# Why do four real numbers fix the noise factor of a two-port for every source?

## Question

The first stage of my receiver is a GaAs pHEMT working at 1.575 GHz. It is fed by an antenna that is not a 50 Ω source: its resistance is 25 Ω and its reactance is −30 Ω. I want to find the noise factor from

$$F=F_{\min}+\frac{R_n}{G_s}\,\lvert Y_s-Y_{\rm opt}\rvert^2, \tag{1}$$

where $Y_s=G_s+jB_s$ is the source admittance. How does this follow from the noise voltage $v$ and the noise current $i$ referred to the input? Can it be reached in two different ways, and what does each way need? And is $Y_{\rm opt}$ the same thing as the conjugate match?

## Answer

The noise added by the two-port is a linear combination of $v$ and $i$. Its mean square therefore depends on two real mean squares and one complex correlation, which makes four real numbers. Write $i=i_u+Y_cv$, with $i_u$ uncorrelated with $v$ and $Y_c=G_c+jB_c$, and let $R_n$ and $G_u$ measure the mean squares of $v$ and $i_u$ as defined below. Then (1) holds with

$$G_{\rm opt}=\sqrt{\frac{G_u}{R_n}+G_c^2},\qquad B_{\rm opt}=-B_c,\qquad F_{\min}=1+2R_n\,(G_c+G_{\rm opt}). \tag{2}$$

The first derivation works with currents and completes a square. The second works with power waves and chooses their reference admittance so that the two noise waves are uncorrelated.

### Premises and conventions

The time dependence is $e^{j\omega t}$ with $\omega=2\pi f$, and admittances are $Y=G+jB$, so a capacitor has $B>0$. All noise is stationary with zero mean. It is described by rms complex amplitudes in a band $\Delta f$ around $f$, over which admittances and spectral densities are taken as constant. Angle brackets are ensemble averages.

Thermal noise is taken in the classical limit $hf\ll k_BT$. The reference temperature is $T_0$ = 290 K, for which $hf/k_BT_0$ = 2.61 × 10⁻⁴ at your frequency. I abbreviate $N=4k_BT_0\Delta f$.

The two-port is linear and time-invariant, and its internal noise sources do not depend on the terminations. With both port currents flowing inward, it is taken to have the chain form

$$V_1=A_{11}V_2-A_{12}I_2+v,\qquad I_1=A_{21}V_2-A_{22}I_2+i. \tag{3}$$

This equation defines $v$ and $i$, including their signs. A two-port with an admittance matrix can be put in this form if its forward transadmittance $y_{21}$ is not zero. To see this, solve $I_2=y_{21}V_1+y_{22}V_2+n_2$ for $V_1$ and insert the result in $I_1=y_{11}V_1+y_{12}V_2+n_1$, where $n_1$ and $n_2$ are the short-circuit noise currents. The noise terms are $v=-n_2/y_{21}$ and $i=n_1+y_{11}v$.

The second moments define a resistance $R_n$, a conductance $G_n$ and a dimensionless complex number $\kappa=\kappa_1+j\kappa_2$:

$$\langle\lvert v\rvert^2\rangle=NR_n,\qquad \langle\lvert i\rvert^2\rangle=NG_n,\qquad \langle i\,v^*\rangle=N\kappa. \tag{4}$$

The Cauchy–Schwarz inequality gives $\lvert\kappa\rvert^2\le R_nG_n$. I take $R_n>0$.

The output is closed by a noiseless load, $I_2=-Y_LV_2$. With $p=A_{11}+A_{12}Y_L$ and $q=A_{21}+A_{22}Y_L$, equation (3) becomes

$$V_1=pV_2+v,\qquad I_1=qV_2+i. \tag{5}$$

The source is a one-port with $G_s>0$ and a noise current $i_s$ that is uncorrelated with $v$ and $i$:

$$I_1=i_s-Y_sV_1. \tag{6}$$

The terminated circuit is taken to be stable, with $q+Y_sp\ne0$. The noise factor $F$ is the total $\langle\lvert V_2\rvert^2\rangle$ divided by the part due to the source, when the source is at $T_0$.

### Derivation 1: split the current and complete the square

**Step 1. Refer all noise to the source.** Inserting (5) in (6) gives

$$(q+Y_sp)\,V_2=i_s-(i+Y_sv).$$

The source noise and the combination $i+Y_sv$ reach the output through the same factor, which cancels in $F$ and takes the load with it. Nyquist's theorem gives $\langle\lvert i_s\rvert^2\rangle=NG_s$. The two contributions are uncorrelated, so their mean squares add:

$$F=1+\frac{\langle\lvert i+Y_sv\rvert^2\rangle}{NG_s}. \tag{7}$$

**Step 2. Remove the correlation.** Put $i_u=i-Y_cv$ and demand $\langle i_uv^*\rangle=0$. By (4) this reads $\kappa-Y_cR_n=0$. Define $G_u$ by $\langle\lvert i_u\rvert^2\rangle=NG_u$. Since $i_u$ and $Y_cv$ are uncorrelated, $G_n=G_u+R_n\lvert Y_c\rvert^2$, and so

$$Y_c=\frac{\kappa}{R_n},\qquad G_u=G_n-\frac{\lvert\kappa\rvert^2}{R_n}\ge0. \tag{8}$$

Now $i+Y_sv=i_u+(Y_s+Y_c)v$ is a sum of two uncorrelated terms, and (7) becomes

$$F=1+\frac{G_u+R_n\left[(G_s+G_c)^2+(B_s+B_c)^2\right]}{G_s}. \tag{9}$$

**Step 3. Complete the square.** The susceptance already stands in a square, $(B_s-B_{\rm opt})^2$ with $B_{\rm opt}=-B_c$. For the conductance, let $G_{\rm opt}$ be the non-negative root of $G_{\rm opt}^2=G_u/R_n+G_c^2$. Then

$$\begin{aligned}G_u+R_n(G_s+G_c)^2&=R_n\left[G_s^2+2G_sG_c+G_{\rm opt}^2\right]\\&=R_n(G_s-G_{\rm opt})^2+2R_nG_s\,(G_c+G_{\rm opt}).\end{aligned}$$

The last term is proportional to $G_s$, so it becomes a constant on division by $G_s$:

$$F=1+2R_n(G_c+G_{\rm opt})+\frac{R_n}{G_s}\left[(G_s-G_{\rm opt})^2+(B_s-B_{\rm opt})^2\right].$$

This is (1) with the parameters (2). The last term is positive for every $Y_s\ne Y_{\rm opt}$, so for $G_{\rm opt}>0$ the constant is the minimum of $F$ and $Y_{\rm opt}$ is the unique source that attains it. Because $G_{\rm opt}\ge\lvert G_c\rvert$, we also have $F_{\min}\ge1$.

At $B_s=B_{\rm opt}$ the part of $F$ that depends on $G_s$ is $R_nG_s+R_nG_{\rm opt}^2/G_s$. The first term rises with $G_s$, the second falls, and the optimum lies where they are equal.

### Derivation 2: uncorrelated noise waves

This route starts again from (4), (5) and (6), and it uses neither the split of $i$ nor equation (7).

**Step 1. Define the waves.** Take a reference admittance $Y_r=G_r+jB_r$ with $G_r>0$, to be fixed later, and put

$$a=\frac{I_1+Y_rV_1}{2\sqrt{G_r}},\qquad b=\frac{Y_r^*V_1-I_1}{2\sqrt{G_r}}. \tag{10}$$

Expanding the squares gives $\lvert a\rvert^2-\lvert b\rvert^2=\operatorname{Re}(V_1I_1^*)$, the power flowing from the source into port 1. Thus $a$ carries power toward the two-port and $b$ carries it back. The inverse relations are $V_1=(a+b)/\sqrt{G_r}$ and $I_1=(Y_r^*a-Y_rb)/\sqrt{G_r}$.

Inserting these in (6) shows that the source reflects $b$ and emits a noise wave $a_s$ of its own:

$$a=\Gamma b+a_s,\qquad \Gamma=\frac{Y_r-Y_s}{Y_r^*+Y_s}, \tag{11}$$

with $a_s=\sqrt{G_r}\,i_s/(Y_r^*+Y_s)$. Since $\lvert Y_r^*+Y_s\rvert^2-\lvert Y_r-Y_s\rvert^2=4G_rG_s$, we have $\lvert\Gamma\rvert<1$ and

$$\frac{\lvert\Gamma\rvert^2}{1-\lvert\Gamma\rvert^2}=\frac{\lvert Y_s-Y_r\rvert^2}{4G_rG_s}. \tag{12}$$

**Step 2. Find the source wave from thermal equilibrium.** For this step, replace the two-port by a passive termination of admittance $Y_r^*$ at $T_0$. Without noise it would obey $I_1=Y_r^*V_1$, that is $b=0$, so it reflects nothing. Its $b$ is therefore its own thermal emission and is uncorrelated with $a_s$.

The net power it delivers is $\langle\lvert b\rvert^2\rangle-\langle\lvert a\rvert^2\rangle$, which is largest for $a=0$. Hence $\langle\lvert b\rvert^2\rangle$ is its available thermal power, $k_BT_0\Delta f$. With the source also at $T_0$, no net power flows in any band, so $\langle\lvert a\rvert^2\rangle=k_BT_0\Delta f$ as well. The mean square of (11) then gives

$$\langle\lvert a_s\rvert^2\rangle=k_BT_0\Delta f\,\left(1-\lvert\Gamma\rvert^2\right). \tag{13}$$

**Step 3. Write the two-port's noise as waves.** Reconnect the two-port. Inserting (5) in (10) gives $a=\alpha V_2+a_n$ and $b=\beta V_2+b_n$, where

$$a_n=\frac{i+Y_rv}{2\sqrt{G_r}},\qquad b_n=\frac{Y_r^*v-i}{2\sqrt{G_r}}. \tag{14}$$

The coefficients $\alpha$ and $\beta$ are the same two expressions with $p$ and $q$ in place of $v$ and $i$. Equation (11) becomes

$$(\alpha-\Gamma\beta)\,V_2=a_s-a_n+\Gamma b_n.$$

The factor on the left equals $\sqrt{G_r}\,(q+Y_sp)/(Y_r^*+Y_s)$, which is not zero. The wave $a_n$ enters directly, while $b_n$ enters after reflection at the source. With (13),

$$F=1+\frac{\langle\lvert a_n-\Gamma b_n\rvert^2\rangle}{k_BT_0\Delta f\,\left(1-\lvert\Gamma\rvert^2\right)}. \tag{15}$$

**Step 4. Choose the reference.** Equation (15) holds for any $Y_r$ with $G_r>0$. From (4) and (14), the correlation of the two noise waves is

$$\langle a_nb_n^*\rangle=\frac{N}{4G_r}\left(R_nY_r^2+2j\kappa_2Y_r-G_n\right). \tag{16}$$

It vanishes at the roots $Y_r=(\pm\sigma-j\kappa_2)/R_n$, where $\sigma=\sqrt{R_nG_n-\kappa_2^2}$. The Cauchy–Schwarz inequality makes $\sigma$ real, with $\sigma\ge\lvert\kappa_1\rvert$. Suppose $\sigma>0$. Then one root has a positive real part, and I take it as the reference:

$$Y_r=\frac{\sigma-j\kappa_2}{R_n}. \tag{17}$$

**Step 5. Evaluate the two wave powers.** For this reference $R_n\lvert Y_r\rvert^2=G_n$, and $G_n+B_r\kappa_2=\sigma^2/R_n=\sigma G_r$. Therefore

$$\langle\lvert a_n\rvert^2\rangle=\frac{N}{4G_r}\left[2G_n+2B_r\kappa_2+2G_r\kappa_1\right]=\frac N2\,(\sigma+\kappa_1),$$

$$\langle\lvert b_n\rvert^2\rangle=\frac{N}{4G_r}\left[2G_n+2B_r\kappa_2-2G_r\kappa_1\right]=\frac N2\,(\sigma-\kappa_1).$$

Writing these as $k_BT_a\Delta f$ and $k_BT_b\Delta f$ defines two noise temperatures,

$$T_a=2T_0(\sigma+\kappa_1),\qquad T_b=2T_0(\sigma-\kappa_1). \tag{18}$$

**Step 6. Add the powers.** The cross term in (15) is now zero, so

$$F=1+\frac{T_a+\lvert\Gamma\rvert^2T_b}{T_0\left(1-\lvert\Gamma\rvert^2\right)}=1+\frac{T_a}{T_0}+\frac{T_a+T_b}{T_0}\,\frac{\lvert\Gamma\rvert^2}{1-\lvert\Gamma\rvert^2}. \tag{19}$$

By (17) and (18), $(T_a+T_b)/T_0=4\sigma=4R_nG_r$. With (12) this gives

$$F=1+2(\sigma+\kappa_1)+\frac{R_n}{G_s}\,\lvert Y_s-Y_r\rvert^2.$$

This is (1), with $Y_{\rm opt}=Y_r$ and $F_{\min}=1+T_a/T_0$. The optimum source admittance is thus the reference in which the two noise waves are uncorrelated. A departure from it raises $F$ in two ways: part of $b_n$ is reflected into the two-port, and the source wave (13) becomes weaker.

To compare the parameters with (2), use the definitions (8). They give $\kappa_1=R_nG_c$, $\kappa_2=R_nB_c$ and $\sigma^2=R_nG_u+R_n^2G_c^2$. Hence $G_r=\sqrt{G_u/R_n+G_c^2}$, $B_r=-B_c$ and $2(\sigma+\kappa_1)=2R_n(G_c+G_r)$, in agreement with the first route.

### What each route assumes

**Both routes** use these premises:

- The two-port is linear and time-invariant, has the chain form (3), and has stationary noise that does not depend on the terminations.
- The band is narrow, and thermal noise is classical.
- The source has $G_s>0$, and its noise is uncorrelated with that of the two-port.
- The terminated circuit is stable, and the noise of the load is not counted.
- The noise voltage is not zero, $R_n>0$.

No step uses reciprocity or passivity of the two-port. No step uses Gaussian statistics, since the second moments (4) are all that enter. The signs in (2) belong to the convention (3): reversing the polarity of $v$ while keeping that of $i$ replaces $Y_c$ by $-Y_c$.

If $R_n=0$, then $v$ vanishes and $Y_c$ is undefined. Equation (7) then gives $F=1+G_n/G_s$, which has no minimum at finite $G_s$.

**The first route** takes the source noise from Nyquist's theorem in its current form. It treats $Y_c$ as a regression coefficient of $i$ on $v$, which need not be the admittance of any element in the circuit.

It does not need $G_{\rm opt}>0$, so it also covers $G_u=G_c=0$. An example is a series resistor $R$ at $T_0$, for which $R_n=R$, $i=0$ and $F=1+R\lvert Y_s\rvert^2/G_s$. Here $F_{\min}=1$ is a lower limit, approached as $G_s\to0$ at $B_s=0$.

**The second route** takes the source noise from the available power $k_BT_0\Delta f$ and the absence of net power flow in equilibrium. The two thermal inputs agree, because inserting $\langle\lvert i_s\rvert^2\rangle=NG_s$ in the expression for $a_s$ reproduces (13).

This route needs $\sigma=R_nG_{\rm opt}>0$, because the waves (10) require a reference with a positive conductance. It therefore leaves out the series resistor. In return it expresses the limits on the parameters as the statement that two powers are non-negative. The conditions $T_a\ge0$ and $T_b\ge0$, with $T_a+T_b=4T_0R_nG_{\rm opt}$, give

$$0\le F_{\min}-1\le4R_nG_{\rm opt}. \tag{20}$$

A set of four parameters that violates (20) cannot belong to a two-port that meets the premises.

### Your antenna, with a model transistor

I represent the pHEMT by a model with assumed parameters, so the numbers below are the model's. The gate branch is an assumed resistance $r$ = 2 Ω in series with an assumed capacitance $C$ = 1 pF. The voltage across $C$ drives the drain current through an assumed transconductance $g_m$ = 200 mS, in parallel with an assumed output conductance $g_d$ = 8 mS. The model has no feedback element.

It has two uncorrelated noise sources: a voltage $e$ in series with $r$, and a current $i_d$ in parallel with $g_d$. Their mean squares are $4k_BT_gr\Delta f$ and $4k_BT_dg_d\Delta f$, with assumed temperatures $T_g$ = 300 K and $T_d$ = 2000 K. With $Z_g=r+1/(j\omega C)$, the circuit equations are

$$V_1=Z_gI_1+e,\qquad I_2=\frac{g_m}{j\omega C}\,I_1+g_dV_2+i_d.$$

By (3), $v$ and $i$ are the values of $V_1$ and $I_1$ at $V_2=I_2=0$. Thus $i=-(j\omega C/g_m)\,i_d$ and $v=e+Z_gi$. Both contain $i_d$, so they are correlated although $e$ and $i_d$ are not. Their moments are

$$G_n=\left(\frac{\omega C}{g_m}\right)^2g_d\,\frac{T_d}{T_0},\qquad R_n=r\,\frac{T_g}{T_0}+\lvert Z_g\rvert^2G_n,\qquad \kappa=Z_g^*G_n. \tag{21}$$

At 1.575 GHz these give $R_n$ = 3.45 Ω and $G_n$ = 0.135 mS. The first route continues with $G_u$ = 0.0810 mS, $G_c$ = 0.0783 mS and $B_c$ = 3.96 mS. The second continues with $T_a$ = 9.85 K and $T_b$ = 9.54 K.

Both give $F_{\min}$ = 1.0340, $G_{\rm opt}$ = 4.85 mS and $B_{\rm opt}$ = −3.96 mS. The optimum source is inductive, with a series resistance of 124 Ω and a reactance of 101 Ω. The table compares four sources, with the noise figure defined as $10\log_{10}F$.

| Source | $G_s$ (mS) | $B_s$ (mS) | $F$ from (9) | $F$ from (19) | Noise figure (dB) |
|---|---|---|---|---|---|
| Optimum | 4.85 | −3.96 | 1.0340 | 1.0340 | 0.15 |
| 50 Ω | 20 | 0 | 1.0763 | 1.0763 | 0.32 |
| Your antenna | 16.4 | 19.7 | 1.1795 | 1.1795 | 0.72 |
| Conjugate match | 0.196 | −9.89 | 2.0356 | 2.0356 | 3.09 |

The conjugate match is the noisiest of the four. To see why, write $Z_s=1/Y_s=R_s+jX_s$. Then $i+Y_sv=Y_s\left[e+(Z_s+Z_g)\,i\right]$, and (7) becomes

$$F=1+\frac{r\,T_g/T_0+G_n\lvert Z_s+Z_g\rvert^2}{R_s}. \tag{22}$$

The model's input impedance is $Z_g$, so the conjugate match is $Z_s=Z_g^*$, where $F=1+T_g/T_0+4rG_n$. That choice cancels the reactance, as the noise optimum does. But it also sets $R_s=r$, so the gate resistance alone adds $T_g/T_0$ to $F$. The noise optimum has the larger resistance $\sqrt{r^2+rT_g/(T_0G_n)}$, which reduces this contribution.

The conjugate match, the noise optimum and your antenna are compared in the plot, which shows the model's noise figure from (22) against $R_s$ at 1.575 GHz, with $X_s$ held at $1/(\omega C)$ = 101 Ω, at zero and at the antenna's −30 Ω. The first two lie on the same, lowest curve, where the reactance is cancelled, and it falls from 3.09 dB at $R_s=r$ to its minimum of 0.15 dB at 124 Ω. Your antenna lies on the highest curve, but its resistance of 25 Ω still puts it well below the conjugate match, at 0.72 dB.

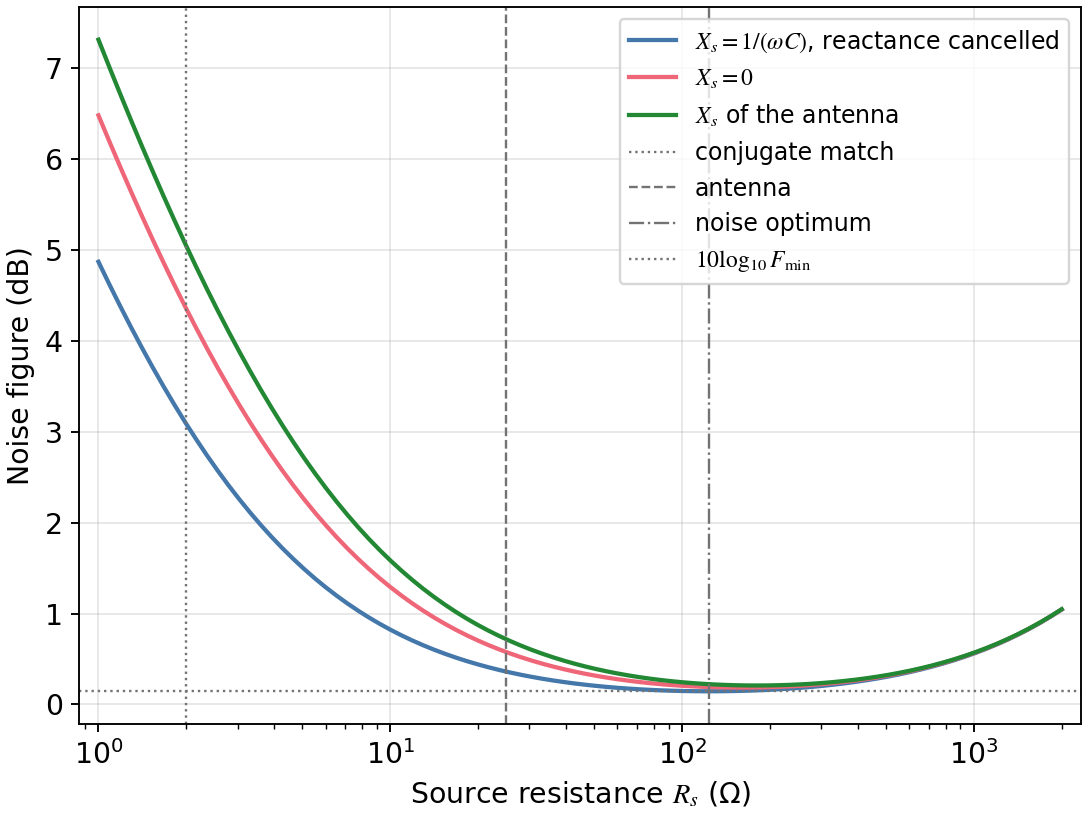

A lossless network between the antenna and the gate adds no noise. With the antenna at $T_0$, the two together form a passive one-port at $T_0$. Equation (1) therefore applies with $Y_s$ equal to the admittance seen from the gate.

Write the antenna impedance as $R_A+jX_A$. A series inductor $L$ raises the reactance to $X=X_A+\omega L$. The choice $X=\sqrt{R_A/G_{\rm opt}-R_A^2}$, which is real here because $R_AG_{\rm opt}<1$, makes the admittance $G_{\rm opt}-jXG_{\rm opt}/R_A$. A capacitor $C_p$ across the gate terminals, with $\omega C_p=B_{\rm opt}+XG_{\rm opt}/R_A$, then brings it to $Y_{\rm opt}$.

For the model this takes $L$ = 9.83 nH and $C_p$ = 0.919 pF, and it lowers the noise figure with your antenna from 0.72 dB to 0.15 dB.